# Which route for the spin flip

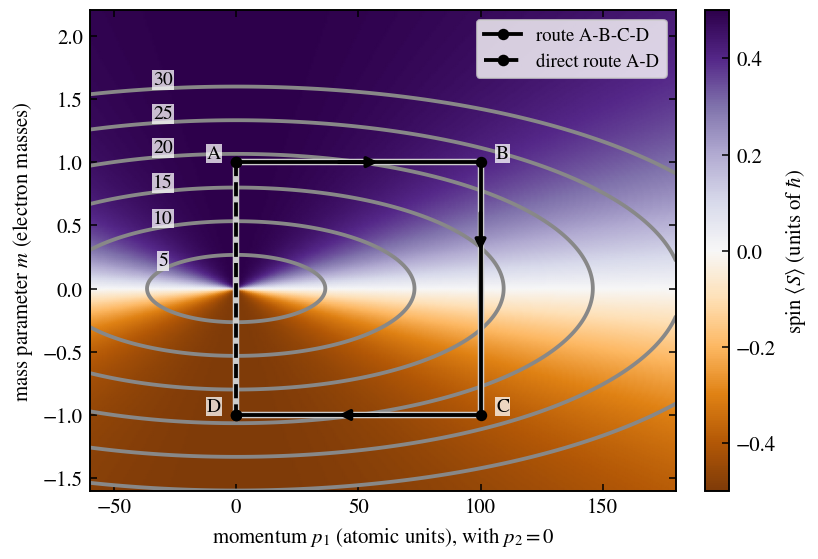

Hi Nayeli,

Take A-B-C-D, and use **27 thousand hartree** as the smallest gap in your speed estimate.

The map describes a model Dirac particle confined to a plane, with levels at $+E$ and $-E$. The colour gives the spin in the upper level, and the grey rings give $E$ in thousands of hartree. We treat momentum and mass as adjustable settings; a real electron has no knob that makes its mass negative.

Start the particle at A, in the upper level, and follow the arrows. By B the purple has paled: momentum has mixed the two spin states. Check the colour bar for how much spin is left. On the way down to C the particle crosses the white band, where its average spin passes smoothly through zero. At D the colour is the opposite of A's, yet D lies just inside the same ring as A. The spin has flipped at no net cost in energy.

The tightest spot is where B-C crosses $m=0$. There $E=cp$, with $c$ the speed of light, so energy is proportional to momentum. The 15 ring cuts that line near $p_1=110$, and our particle is at 100:

$$E\approx 15\times\frac{100}{110}\approx 13.6$$

The lower level is at $-13.6$, so the gap is about 27 thousand hartree. Change the settings slowly compared with the time $\hbar/\text{gap}$, and the particle stays in the upper level.

Now send it down the dashed line. The rings shrink to a point at $m=0$, where the two levels meet. With no momentum, nothing in the Hamiltonian can turn the spin, so it stays at $+\tfrac12$ however slowly you go. But below the meeting point, the upper level is orange. A particle still carrying $+\tfrac12$ must therefore be in the lower level, and it reaches D with energy $-E$ and its spin unflipped.

So the detour through B and C is what makes the flip possible.

Best,
Tomasz